# Cracking thickness of a tensile germanium layer on silicon

## Problem

A germanium layer of thickness $h$ on a thick silicon substrate carries a uniform tensile in-plane stress $\sigma$ after cooling from 850 °C. A crack normal to the surface cuts the full layer thickness and runs along the layer as a channel. Show that in steady state the energy release rate is

$$G=c\,\frac{\sigma^2h}{E'},\qquad h_c=\frac{2\gamma E'}{c\,\sigma^2},$$

with $c$ equal to 1.98 to three figures, and evaluate $h_c$.

**Conventions.** Tension is positive. $E'=E/(1-\nu^2)$ is the plane-strain modulus and $\gamma$ the energy per area of one new surface. The body is the half-space $x>0$, with $x$ the depth, and the crack lies on $y=0$. Its opening is $\delta(x)$, and $\beta(x)=-d\delta/dx$. Film and substrate share one isotropic $E'$. The cut removes the traction $\sigma$, so the change of state is that of a crack whose line carries the added stress $q(x)=\sigma_{yy}(x,0)=-\sigma$ on the cut.

## Derivation A: edge crack, then integration over depth

**1. Power-law fields.** By symmetry take the quarter-plane $0<\theta<\pi/2$, with the crack line at $\theta=0$ and the free surface at $\theta=\pi/2$. Use the Airy function $r^{\lambda+1}f(\theta)$ with

$$f=A\cos(\lambda+1)\theta+B\cos(\lambda-1)\theta+C\sin(\lambda+1)\theta+D\sin(\lambda-1)\theta .$$

Zero shear at $\theta=0$ gives $(\lambda+1)C=-(\lambda-1)D$. The free surface requires $f=f'=0$ at $\pi/2$, which gives

$$B-A=\frac{2\lambda D}{\lambda+1}\cot\frac{\pi\lambda}{2},\qquad A+B=\lambda(B-A)+2(\lambda-1)D\tan\frac{\pi\lambda}{2},$$

and therefore

$$A+B=\frac{4D\,[\lambda^2-\sin^2(\pi\lambda/2)]}{(\lambda+1)\sin\pi\lambda}.$$

On $\theta=0$ the stress is $q=\lambda(\lambda+1)(A+B)r^{\lambda-1}$. Because the shear vanishes there, $E'u_y''=-\partial_y\sigma_{xx}=-4\lambda(\lambda-1)Dr^{\lambda-2}$. With $\delta=2u_y$ this gives $\beta=8\lambda Dr^{\lambda-1}/E'$. Hence each power satisfies

$$q=-\frac{E'}{4}\Lambda(\lambda)\,\beta,\qquad \Lambda=\frac{2[\sin^2(\pi\lambda/2)-\lambda^2]}{\sin\pi\lambda}=\tan\frac{\pi\lambda}{2}\,H(\lambda),\qquad H=1-\frac{\lambda^2}{\sin^2(\pi\lambda/2)} .$$

**2. Transformed crack problem.** Let the crack depth be the unit of length. Define $\hat\beta(\lambda)=\int_0^1\beta r^{-\lambda}dr$ and $T(\lambda)=\int_1^\infty q\,r^{-\lambda}dr$. The first is analytic for $\mathrm{Re}\,\lambda<0$ and the second for $\mathrm{Re}\,\lambda>0$. Both are continuous up to the imaginary axis, since $\beta$ is finite at the mouth and $q$ decays at least as $r^{-2}$. On that axis

$$T(\lambda)-\frac{\sigma}{1-\lambda}=-\frac{E'}{4}\Lambda(\lambda)\hat\beta(\lambda).$$

**3. Factorisation.** The reflection formula of the gamma function gives

$$\tan\frac{\pi\lambda}{2}=\frac{\lambda}{2}P(\lambda)P(-\lambda),\qquad P(\lambda)=\frac{\Gamma(\frac{1+\lambda}{2})}{\Gamma(1+\frac{\lambda}{2})}.$$

On the axis $H(i\omega)=1-\omega^2/\sinh^2(\pi\omega/2)$ is positive, because $\sinh(\pi\omega/2)\ge\pi\omega/2>\omega$ for $\omega>0$ and $H(0)=1-(2/\pi)^2$. It is even and tends to 1, so $H=g(\lambda)g(-\lambda)$ with, for $\mathrm{Re}\,\lambda>0$,

$$\ln g(\lambda)=\frac{\lambda}{\pi}\int_0^\infty\frac{\ln H(i\omega)}{\lambda^2+\omega^2}\,d\omega .$$

Divide the crack equation by $P(\lambda)g(\lambda)$ and remove the pole at $\lambda=1$:

$$\frac{T}{Pg}-\frac{\sigma}{1-\lambda}\left[\frac1{P(\lambda)g(\lambda)}-\frac1{P(1)g(1)}\right]=-\frac{E'}{8}\lambda P(-\lambda)g(-\lambda)\hat\beta+\frac{\sigma}{(1-\lambda)P(1)g(1)} .$$

The left side is analytic on the right half-plane and the right side on the left half-plane. Inverse-square-root tip fields make $T$ and $\hat\beta$ fall as $|\lambda|^{-1/2}$, while $P$ falls at the same rate, so both sides are bounded. By Liouville's theorem they equal a constant, and $\lambda=0$ on the right gives $\sigma/[P(1)g(1)]$. Therefore

$$\hat\beta(\lambda)=\frac{8\sigma}{E'P(1)g(1)}\,\frac{1}{(1-\lambda)P(-\lambda)g(-\lambda)},\qquad P(1)=\frac{2}{\sqrt\pi}.$$

**4. Stress intensity.** For $\lambda\to-\infty$ this becomes $\hat\beta\to\dfrac{4\sigma\sqrt\pi}{E'g(1)}\dfrac{1}{\sqrt{2|\lambda|}}$. The tip field $\beta=\dfrac{K}{E'}\dfrac{4}{\sqrt{2\pi(1-r)}}$ has the transform $\dfrac{K}{E'}\dfrac{4}{\sqrt{2|\lambda|}}$ in the same limit. Comparing the two and restoring the depth $a$,

$$K=F\sigma\sqrt{\pi a},\qquad F=\frac1{g(1)}=\exp\left\{-\frac1\pi\int_0^\infty\frac{\ln[1-\omega^2/\sinh^2(\pi\omega/2)]}{1+\omega^2}\,d\omega\right\}.$$

The integral gives $F=$ 1.1215.

**5. Integration over depth.** Irwin's relation gives $G_{\rm edge}(a)=K^2/E'=\pi F^2\sigma^2a/E'$. When the channel advances by a unit length, one more unit slice far behind its front passes from uncracked to cracked through depth $h$. The energy released is path-independent, so the slice may be cut from $a=0$ to $a=h$:

$$Gh=\int_0^hG_{\rm edge}(a)\,da=\frac{\pi F^2}{2}\frac{\sigma^2h^2}{E'},\qquad c=\frac{\pi F^2}{2}.$$

This is $c=$ 1.9758.

## Derivation B: energy of the opening, by a variational method

This route needs neither a stress intensity factor nor intermediate crack depths.

**1. Stress of an opening step.** In an infinite body, let the opening drop from $b$ to zero at the origin as $x$ increases. The Volterra dislocation field, with $D=E'b/4\pi$ and $r^2=x^2+y^2$, is

$$\sigma_{yy}=\frac{Dx(x^2+3y^2)}{r^4},\quad\sigma_{xx}=\frac{Dx(x^2-y^2)}{r^4},\quad\sigma_{xy}=\frac{Dy(x^2-y^2)}{r^4}.$$

Place this step at $x=t$ and its negative at $x=-t$. The shear on $x=0$ cancels, and the normal stress left there is $-2Dt(t^2-y^2)/(t^2+y^2)^2$. Cancel it with the opposite surface traction. By Flamant's solution a surface traction $p(y)$ produces $\sigma_{yy}(x,0)=\frac2\pi\int p(y)\,xy^2/(x^2+y^2)^2\,dy$, so the added stress is

$$\frac{4Dtx}{\pi}\int_{-\infty}^{\infty}\frac{y^2(t^2-y^2)\,dy}{(t^2+y^2)^2(x^2+y^2)^2}=D\,\frac{2t(t-x)}{(x+t)^3}.$$

Superposing steps $b=\beta(t)\,dt$ gives

$$q(x)=\frac{E'}{4\pi}\int_0^h\beta(t)\left[\frac1{x-t}-\frac1{x+t}+\frac{2t(t-x)}{(x+t)^3}\right]dt,$$

taken as a principal value. The bracket equals $-\partial W/\partial x$, where

$$W(x,t)=\ln\frac{x+t}{|x-t|}-\frac{2xt}{(x+t)^2}.$$

**2. Energy functional.** The strain energy of the opening alone is $-\frac12\int q\,\delta\,dx$. Integrate by parts with $\delta(h)=0$ and $W(0,t)=0$. The existing stress contributes $\sigma\int\delta\,dx=\sigma\int x\beta\,dx$. The energy released per unit channel length is therefore

$$\Pi[\beta]=\sigma\int_0^hx\beta\,dx-\frac{E'}{8\pi}\int_0^h\!\!\int_0^h\beta(x)\beta(t)W(x,t)\,dx\,dt .$$

The quadratic term is a strain energy and hence positive. The equilibrium opening maximises $\Pi$, the maximum is $Gh$, and every trial function gives a lower bound.

**3. Trial function.** With $\xi=x/h$ take $\beta=(c_0+c_1\xi)/\sqrt{1-\xi^2}$. This has the inverse-square-root tip form and a free slope at the mouth. The load integrals are $L_0=1$ and $L_1=\pi/4$, in units of $h^2$.

Set $\xi=\cos\theta$ and $t/h=\eta=\cos\varphi$, with both angles from 0 to $\pi/2$. The matrix is $A_{mn}=\iint\xi^m\eta^nW\,d\theta\,d\varphi$. For its logarithmic part use

$$\ln\frac{\xi+\eta}{|\xi-\eta|}=4\sum_{k\ \rm odd}\frac{\cos k\theta\cos k\varphi}{k}.$$

The contributions to $A_{00},A_{01},A_{11}$ are $4\sum_{k\ \rm odd}k^{-3}=\frac72\zeta(3)$, $\pi$ and $\pi^2/4$.

For the rational part write $w=\sin\varphi$ and $L=\operatorname{artanh}w$. Then

$$\int_0^{\pi/2}\frac{d\theta}{\xi+\eta}=\frac Lw,\qquad\int_0^{\pi/2}\frac{d\theta}{(\xi+\eta)^2}=\frac1{\eta w^2}-\frac{\eta L}{w^3},$$

the second being minus the $\eta$-derivative of the first. The integrals $S_{mn}=\iint\xi^m\eta^n\,2\xi\eta/(\xi+\eta)^2\,d\theta\,d\varphi$ become

$$S_{00}=2\int_0^1\frac{L-w}{w^3}dw=1,$$

$$S_{01}=\iint\frac{\xi\eta}{\xi+\eta}\,d\theta\,d\varphi=\frac\pi2-\int_0^1\frac{\sqrt{1-w^2}}{w}L\,dw=\pi-\frac{\pi^2}{4},$$

$$S_{11}=\frac{\pi^2}{4}+2\int_0^1\left[\frac1{w^2}-1-\frac L{w^3}+wL\right]dw=\frac{\pi^2}4-2 .$$

The first line uses the antiderivative $\frac1{2w}-\frac{(1-w^2)L}{2w^2}$ of $(L-w)/w^3$. The second uses $\int_0^1L/(w\sqrt{1-w^2})\,dw=\pi^2/4$ and $\int_0^1wL/\sqrt{1-w^2}\,dw=\pi/2$. In the third, the bracket integrates to $-\frac12-1+\frac12=-1$. Subtracting,

$$A=\begin{pmatrix}\frac72\zeta(3)-1&\pi^2/4\\ \pi^2/4&2\end{pmatrix}.$$

**4. Maximum.** Setting the derivatives of $\Pi$ with respect to $c_0$ and $c_1$ to zero gives $(c_0,c_1)^T=(4\pi\sigma/E')A^{-1}L$, where $L$ is now the column $(L_0,L_1)^T$. Hence

$$Gh\ \ge\ 2\pi\,(L^TA^{-1}L)\,\frac{\sigma^2h^2}{E'} .$$

The coefficient is 1.9750. It lies below the value of derivation A, as a lower bound must, and agrees with it within one part in a thousand.

## Critical thickness

An advance by unit length creates two surfaces of area $h$ each and costs $2\gamma h$. The release $Gh$ exceeds this cost when $G>2\gamma$, that is, when

$$h>h_c=\frac{2\gamma E'}{c\,\sigma^2}.$$

## What each route assumes

**Both routes** assume linear isotropic elasticity, equal elastic constants in film and substrate, a substrate of infinite depth, uniform tensile $\sigma$ through the film, a straight isolated crack ending at depth $h$, traction-free crack faces, and steady plane-strain conditions far behind the front. The threshold also assumes that surface energy is the whole cost of fracture.

**Derivation A** further assumes inverse-square-root tip fields and Irwin's relation at every depth up to $h$. Its coefficient is an explicit integral with no trial function.

**Derivation B** further assumes the Volterra and Flamant fields and a two-parameter opening. It needs the final crack depth alone, and its coefficient is a lower bound.

## Numerical answer for germanium on silicon

Take a (001) layer that is stress-free at 850 °C and cools elastically to 20 °C. The linear expansion coefficients are 5.7 ppm/K for Ge and 2.6 ppm/K for Si (compiled values, Kaye and Laby Online), held constant over this interval. The substrate fixes the in-plane length, so the film strain is

$$\varepsilon=(\alpha_{\rm Ge}-\alpha_{\rm Si})\,\Delta T,$$

where $\Delta T>0$ is the temperature drop. It is tensile and equals 0.257 %.

The elastic constants of Ge are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (compiled values, Råsander 2015). Zero stress normal to the film gives

$$\sigma=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\varepsilon,$$

which is 364 MPa.

For the isotropic crack problem use the Voigt averages $B_V=(C_{11}+2C_{12})/3$ and $\mu_V=(C_{11}-C_{12}+3C_{44})/5$, and assign them to the substrate as well:

$$E'=\frac{4\mu_V(3B_V+\mu_V)}{3B_V+4\mu_V}.$$

This is 141 GPa. With an assumed surface energy $\gamma=$ 1 J/m², the model gives

**$h_c=$ 1080 nm.**

For a layer of 3000 nm the release rate is $G=$ 5.56 J/m², against a cost $2\gamma=$ 2 J/m². A steady channel crack is therefore energetically allowed in this model layer.

The plot below shows $h_c$ against the temperature at which the layer is stress-free, for cooling to 20 °C with $\gamma=$ 1 J/m² and the same elastic and expansion data. Steady channel cracking is energetically allowed above the curve, and $h_c$ falls as the stress-free temperature rises. The curve crosses the line of the 3000 nm layer at 518 °C.

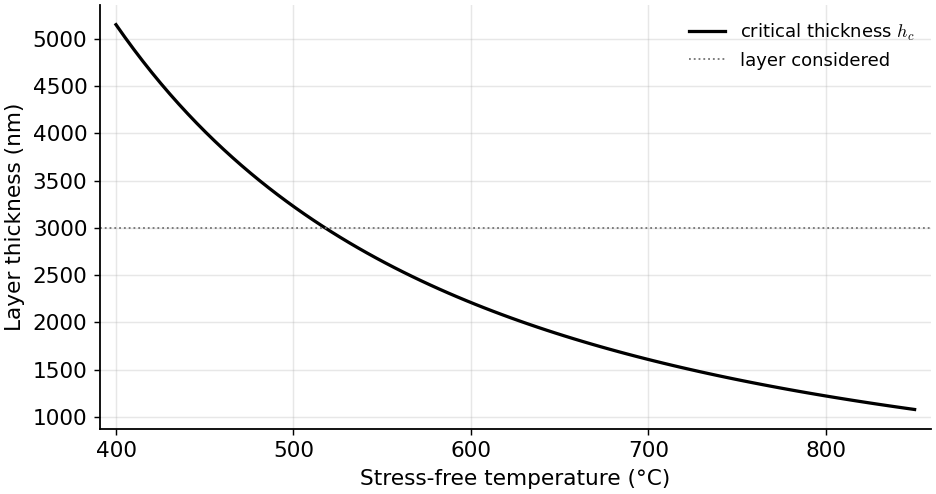

